## The fastest base profile and the minimum transit time

The neutral base of an npn transistor occupies $0\le x\le W_B$, with the emitter edge at $x=0$ and the collector edge at $x=W_B$. The acceptor density $N_A$ and the intrinsic density $n_i$ may both depend on position, the latter through the band gap. Together they fix the equilibrium electron density

$$n_0(x)=\frac{n_i^2(x)}{N_A(x)}.$$

The problems below rest on these premises.

- Transport is one-dimensional, steady and isothermal, and proceeds by drift and diffusion. The electron mobility $\mu_n$ is independent of position and field, and $D_n=\mu_n kT/q$, where $q>0$ is the elementary charge and $k$ is Boltzmann's constant.
- The carriers obey Boltzmann statistics. The acceptors are fully ionised, the base is quasi-neutral and injection is low, so the hole density is $p=N_A$.
- There is no recombination in the base, and the hole quasi-Fermi level is flat.
- The width $W_B$ is fixed, and the collector edge absorbs the electrons: $n(W_B)=0$.

A profile is called admissible if $n_0(x)$ is piecewise continuous and its largest value is at most $r$ times its smallest, with $r>1$. We write $s=\ln r$.

### Problem 1. The transit time of an arbitrary profile

The base transit time $\tau_B$ is the number of electrons stored in the base per unit area, divided by the electron flux $\Phi$ towards the collector. Express $\tau_B$ through $n_0(x)$, and find the frequency limit that it sets.

**Solution.** In terms of the quasi-Fermi levels $E_{Fn}$ and $E_{Fp}$, the product of the carrier densities is $np=n_i^2\exp[(E_{Fn}-E_{Fp})/kT]$. With $p=N_A$ this becomes $n/n_0=\exp[(E_{Fn}-E_{Fp})/kT]$. Since $E_{Fp}$ is flat, the flux is

$$\Phi=-\frac{\mu_n n}{q}\frac{dE_{Fn}}{dx}=-D_n n_0\frac{d}{dx}\!\left(\frac{n}{n_0}\right)=-D_n\frac{dn}{dx}+nD_n\frac{d\ln n_0}{dx}.\tag{1}$$

The last form shows that a rising $n_0$ drives electrons towards the collector with the drift velocity $D_n\,d\ln n_0/dx$.

Without recombination $\Phi$ is independent of $x$. Integrating Eq. (1) from $x$ to the collector edge, where $n$ vanishes, gives

$$n(x)=\frac{\Phi}{D_n}\,n_0(x)\int_x^{W_B}\frac{dy}{n_0(y)}.\tag{2}$$

This expression is unchanged when $n_0$ is multiplied by a constant. We may therefore measure $n_0$ in units of its smallest value and call the result $g(x)=e^{u(x)}$. The constraint then reads $0\le u(x)\le s$. Integrating Eq. (2) over the base and dividing by $\Phi$ gives

$$D_n\tau_B[u]=\int_0^{W_B}dx\int_x^{W_B}dy\;e^{u(x)-u(y)}.\tag{3}$$

For the frequency limit, assume that the stored charge follows the signal quasi-statically, and count no charge other than this one. A small collector current $i_c$ at angular frequency $\omega$ goes with a stored charge $\tau_B i_c$, which is supplied by a base current of magnitude $\omega\tau_B|i_c|$. The current gain has the magnitude $1/(\omega\tau_B)$ and falls to unity at the base-limited cut-off frequency

$$f_B=\frac{1}{2\pi\tau_B}.\tag{4}$$

### Problem 2. Two reference profiles

Evaluate $\tau_B$ for a uniform base, and for a base in which $n_0$ rises exponentially by the full ratio $r$ over the whole width.

**Solution.** For constant $u$ the integrand of Eq. (3) is 1, and the integral is the area of the triangle $0<x<y<W_B$:

$$\tau_{\rm uni}=\frac{W_B^2}{2D_n}.\tag{5}$$

The second profile is the full-width ramp $u=sx/W_B$. The inner integral equals $(W_B/s)\,[1-e^{-s(1-x/W_B)}]$, and the outer integration gives

$$\tau_{\rm ramp}=\frac{W_B^2}{D_n}\,\frac{s-1+e^{-s}}{s^2}.\tag{6}$$

This tends to Eq. (5) as $s\to0$.

### Problem 3. Conditions on a minimum

Find the first-order change of $\tau_B$ under a small change of $u$. Show that a minimising profile is flat next to both edges of the base, and that $n_0$ is exponential on any interval where it lies strictly between its bounds.

**Solution.** Define

$$A(x)=\int_0^x g(y)\,dy,\qquad B(x)=\int_x^{W_B}\frac{dy}{g(y)}.$$

In this notation Eqs. (2) and (3) read $n=(\Phi/D_n)\,gB$ and $D_n\tau_B=\int_0^{W_B}gB\,dx$.

Replace $u$ by $u+\eta$. To first order the integrand of Eq. (3) is multiplied by $1+\eta(x)-\eta(y)$. In the term with $\eta(x)$ we integrate over $y$ first. In the term with $\eta(y)$ we integrate first over $x$, from 0 to $y$, and then rename the remaining variable. The first-order change of $D_n\tau_B$ is

$$\int_0^{W_B}\!dx\int_x^{W_B}\!dy\;e^{u(x)-u(y)}\,[\eta(x)-\eta(y)]=\int_0^{W_B}G(x)\,\eta(x)\,dx,\tag{7}$$

with

$$G=gB-\frac{A}{g}.\tag{8}$$

Where $G>0$, lowering $u$ shortens the transit time, and where $G<0$, raising $u$ shortens it. A minimising profile must therefore have $u=0$ where $G>0$ and $u=s$ where $G<0$. On an interval with $0<u<s$ it must have $G=0$.

Because $1\le g\le r$, any admissible profile satisfies $gB\ge(W_B-x)/r$ and $A/g\le rx$. Hence $G>0$ on some interval next to the emitter edge. Likewise $gB\le r(W_B-x)$ and $A/g\ge x/r$, so $G<0$ on some interval next to the collector edge. A minimising profile thus begins with a flat part at $u=0$ and ends with a flat part at $u=s$. The full-width ramp has neither and is not the minimum.

Now take an interval on which $G=0$. Since $A'=g$ and $B'=-1/g$,

$$(AB)'=gB-\frac{A}{g}=G,$$

so $AB$ is a positive constant there, which we call $\lambda^2$. The two positive quantities $gB$ and $A/g$ are equal and have the product $\lambda^2$. Therefore

$$gB=\frac{A}{g}=\lambda.\tag{9}$$

Differentiating $A=\lambda g$ gives $g=\lambda g'$, so $g\propto e^{x/\lambda}$ on this interval.

### Problem 4. The three-part profile

Join a flat part at $g=1$, an exponential part obeying Eq. (9) and a flat part at $g=r$ into a continuous profile. Find the three widths and the transit time.

**Solution.** Let the flat parts have the width $a$ on the emitter side and $b$ on the collector side. At the start of the exponential part, $g=1$ and $A=a$, so Eq. (9) requires $a=\lambda$. At its end, $g=r$ and $B=b/r$, so Eq. (9) requires $b=\lambda$. The exponential $e^{x/\lambda}$ needs the distance $\lambda s$ to rise by the factor $r$. The three widths add up to $W_B=\lambda(2+s)$, which fixes

$$\lambda=\frac{W_B}{2+\ln r}.\tag{10}$$

The profile is

$$u_*(x)=\begin{cases}0, & 0\le x\le\lambda\quad\text{(region I)},\\ (x-\lambda)/\lambda, & \lambda\le x\le W_B-\lambda\quad\text{(region II)},\\ s, & W_B-\lambda\le x\le W_B\quad\text{(region III)}.\end{cases}\tag{11}$$

In region II direct integration gives $A=\lambda+\lambda(g-1)=\lambda g$ and $B=\lambda(1/g-1/r)+\lambda/r=\lambda/g$, so Eq. (9) holds throughout that region. In the flat parts $A$ and $B$ are linear in $x$. The results, with the function $G_*$ that Eq. (8) gives for this profile, are:

| Region | $gB$ | $A/g$ | $G_*$ |
|---|---|---|---|
| I | $2\lambda-x$ | $x$ | $2(\lambda-x)\ge0$ |
| II | $\lambda$ | $\lambda$ | $0$ |
| III | $W_B-x$ | $2\lambda-(W_B-x)$ | $2(W_B-\lambda-x)\le0$ |

Integrating $gB$ over the three regions in turn gives

$$D_n\tau_B[u_*]=\tfrac32\lambda^2+s\lambda^2+\tfrac12\lambda^2=(2+s)\lambda^2=\frac{W_B^2}{2+s}.\tag{12}$$

### Problem 5. The minimum is global

Prove that no admissible profile, whether monotonic or not and whether continuous or not, has a shorter transit time than $u_*$.

**Solution.** Write an arbitrary admissible profile as $u=u_*+\eta$, where $\eta$ need not be small. For every real $t$ we have $e^t\ge1+t$, with equality at $t=0$ and nowhere else. Put $t=\eta(x)-\eta(y)$ in Eq. (3) and use Eq. (7):

$$D_n\tau_B[u]\ge D_n\tau_B[u_*]+\int_0^{W_B}G_*(x)\,\eta(x)\,dx.\tag{13}$$

In region I the profile $u_*$ lies on the lower bound, so $\eta\ge0$, and the table gives $G_*\ge0$. In region II, $G_*=0$. In region III the profile lies on the upper bound, so $\eta\le0$, and $G_*\le0$. The product $G_*\eta$ is nowhere negative, and hence $\tau_B[u]\ge\tau_B[u_*]$.

Equality requires $\eta(x)=\eta(y)$ for almost all pairs of points, so that $\eta$ is a constant. This constant is non-negative in region I and non-positive in region III, and is therefore zero. Apart from its values at isolated points, the minimising profile is unique.

The fastest base is thus **flat, then exponential, then flat**, with $n_i^2/N_A$ rising by the full ratio $r$ towards the collector. Each flat part has the width $W_B/(2+\ln r)$, and

$$\boxed{\;\tau_{B,\min}=\frac{W_B^2}{D_n\,(2+\ln r)}\;}\tag{14}$$

Compared with the uniform base, the transit time is shorter by the factor $1+\tfrac12\ln r$.

### Problem 6. The electrons in the optimum base

Find $n(x)$ for the optimum profile. Compare its stored charge and its flux with those of a uniform base that has the same $W_B$, $D_n$ and injected density $n(0)$.

**Solution.** The relation $n=(\Phi/D_n)\,gB$ and the table give $n(0)=2\lambda\Phi/D_n$. The density falls linearly to $n(0)/2$ across region I, keeps this value across region II, and falls linearly to zero across region III. By Eq. (1), the flux is pure diffusion in the flat parts and pure drift, at the velocity $D_n/\lambda$, in the exponential part.

The flux and the stored number per unit area are

$$\Phi=\frac{D_n n(0)}{W_B}\left(1+\frac s2\right),\qquad \int_0^{W_B}n\,dx=\Phi\,\tau_{B,\min}=\frac{n(0)W_B}{2}.$$

In the uniform base $n$ falls linearly from $n(0)$ to zero, so the flux is $D_n n(0)/W_B$ and the stored number is again $n(0)W_B/2$. The optimum base stores the same charge and carries $1+s/2$ times the current.

A plateau at $n(0)/2$ in the electron density spans exactly the region where the optimum profile rises, as the plot of $n/n(0)$ and $u_*/s$ shows for $s$ = 3.87, which gives $\lambda/W_B$ = 0.170. The density lies below the straight line of the uniform base in the emitter half and above it in the collector half, and the two areas cancel. In the flat parts, where the flux is pure diffusion, it falls more steeply than that line by the factor $1+s/2$ = 2.93.

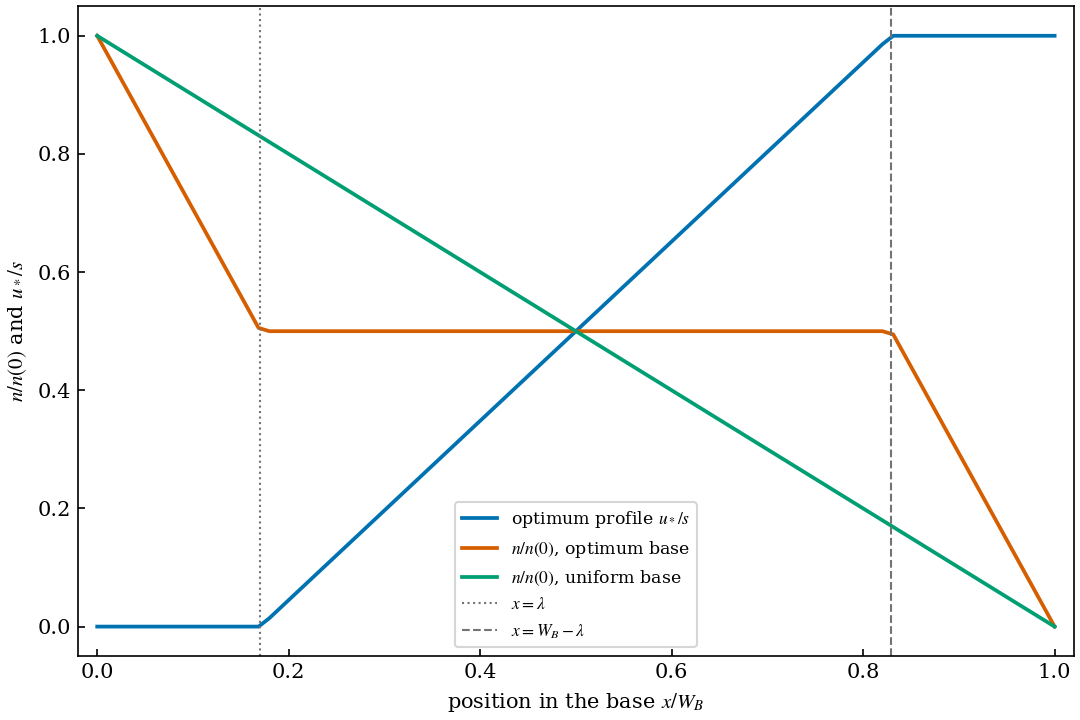

### Problem 7. The cost of a wrong flat width

Let both flat parts have a width $a$ with $0\le a<W_B/2$, and let $u$ rise linearly from 0 to $s$ between them. Find $\tau_B/\tau_{B,\min}$ as a function of $a$.

**Solution.** In the graded part $g$ grows by a factor $e$ over the length $\ell=(W_B-2a)/s$. Split the integral (3) according to where the two points $x<y$ lie.

- Both in the same flat part: $a^2/2$ for each of the two parts.
- Both in the graded part: $\ell^2(s-1+e^{-s})$, by Eq. (6) with the width $s\ell$.
- One in a flat part and one in the graded part: $a\ell(1-e^{-s})$ for each flat part.
- One in each flat part: $a^2e^{-s}$.

The sum is

$$D_n\tau_B=a^2+2a\ell+(s-1)\ell^2+(a-\ell)^2e^{-s}.$$

Subtracting $D_n\tau_{B,\min}=(2a+s\ell)^2/(s+2)$ leaves

$$D_n(\tau_B-\tau_{B,\min})=(a-\ell)^2\left[\frac{s-2}{s+2}+e^{-s}\right].$$

Insert $a-\ell=(s+2)(a-\lambda)/s$ and divide by $D_n\tau_{B,\min}=(s+2)\lambda^2$:

$$\frac{\tau_B}{\tau_{B,\min}}=1+\varepsilon(s)\left(1-\frac a\lambda\right)^2,\qquad \varepsilon(s)=\frac{s-2+(s+2)e^{-s}}{s^2}.\tag{15}$$

The numerator of $\varepsilon$ equals $2(1+e^{-s})\,[s/2-\tanh(s/2)]$, which is positive for $s>0$. The transit time is therefore a parabola in $a$ with its minimum at $a=\lambda$. Setting $a=0$ shows that $\varepsilon$ is the fractional excess of the full-width ramp over the minimum. Flat parts improve on that ramp when $0<a<2\lambda$, and make the base slower than it when $a>2\lambda$.

### Problem 8. A SiGe base at 100 K

Consider a model SiGe base with uniform $N_A$ and with band-edge densities of states $N_C$ and $N_V$ that are independent of position. Assume that germanium lowers the gap in proportion to its local fraction, so that $E_g(x)=E_{g0}-\delta(x)$ with $0\le\delta(x)\le\Delta$. The assumed parameters are $\Delta$ = 100 meV, $W_B$ = 60 nm and $\mu_n$ = 200 cm²/(V s). Take these values, and the premises listed at the start, to hold at both 300 K and 100 K. The results are those of this model.

(a) Find the optimum germanium profile and its transit time at each temperature.

(b) Decide whether the larger $r$ at 100 K makes the cold base faster.

(c) Find the transit time at 100 K of a base whose profile was optimised for 300 K.

**Solution.** (a) Since $n_i^2=N_CN_V\,e^{-E_g/kT}$, the profile is $u(x)=\delta(x)/kT$, and

$$r=e^{\Delta/kT}.$$

An exponential in $n_0$ corresponds to a linear change of the gap. By Eq. (11), the germanium fraction is zero over the first distance $\lambda$, rises linearly to its largest value, and keeps that value over the last distance $\lambda$. With $D_n=\mu_nkT/q$, Eqs. (10) and (14) become

$$\lambda=W_B\,\frac{kT}{\Delta+2kT},\qquad \tau_{B,\min}=\frac{qW_B^2}{\mu_n(\Delta+2kT)}.\tag{16}$$

Together with Eqs. (4) to (6), these give the following values.

| Quantity | 300 K | 100 K |
|---|---|---|
| $\ln r$ | 3.87 | 11.6 |
| $r$ | 47.9 | 1.10 × 10⁵ |
| $D_n$ (cm²/s) | 5.17 | 1.72 |
| Each flat part, $\lambda$ (nm) | 10.2 | 4.41 |
| Graded part, $\lambda\ln r$ (nm) | 39.6 | 51.2 |
| $\tau_{\rm uni}$ (ps) | 3.48 | 10.4 |
| $\tau_{\rm ramp}$ (ps) | 1.34 | 1.64 |
| $\tau_{B,\min}$ (ps) | 1.19 | 1.54 |
| $\tau_{\rm uni}/\tau_{B,\min}$ | 2.93 | 6.80 |
| $f_B$ of the optimum base (GHz) | 134 | 104 |

Dividing the temperature by 3 triples $\ln r$, so the same gap grading gives the cube of the former $r$. The flat parts shrink, and the excess $\varepsilon$ of the full-width ramp over the minimum falls from 13.3 % to 7.13 %.

(b) Cooling multiplies $r$ by 2290, but $r$ enters Eq. (14) through its logarithm, and $2+\ln r$ grows by the factor 2.32. The advantage over a uniform base at the same temperature grows by this same factor. At fixed mobility, however, $D_n$ falls by the factor 3, which outweighs it. By Eq. (16) the minimum transit time is inversely proportional to $\Delta+2kT$, and it is longer at 100 K than at 300 K by the factor 1.29.

If the mobility is allowed to differ between the two temperatures, the cold optimum is the faster one when its mobility exceeds 1.29 times the warm value. A mobility three times the warm value would keep $D_n$ unchanged and shorten the minimum transit time by the factor 2.32. The optimum shape is the same in all these cases, because $\lambda$ does not contain $\mu_n$.

(c) The germanium profile keeps its shape on cooling, so its flat parts still have the width $a$ = 10.2 nm, while the optimum width has fallen to $\lambda$ = 4.41 nm. With $a/\lambda$ = 2.32 and $s$ = 11.6, Eq. (15) gives $\tau_B$ = 1.73 ps, which is 12.4 % above the minimum. Since $a>2\lambda$, this base is slower at 100 K than the full-width ramp, which takes 1.64 ps.

The fastest model base at 100 K has flat parts of 4.41 nm on either side of a linear germanium grade 51.2 nm wide. Its transit time is 1.54 ps, and its base-limited cut-off frequency is 104 GHz.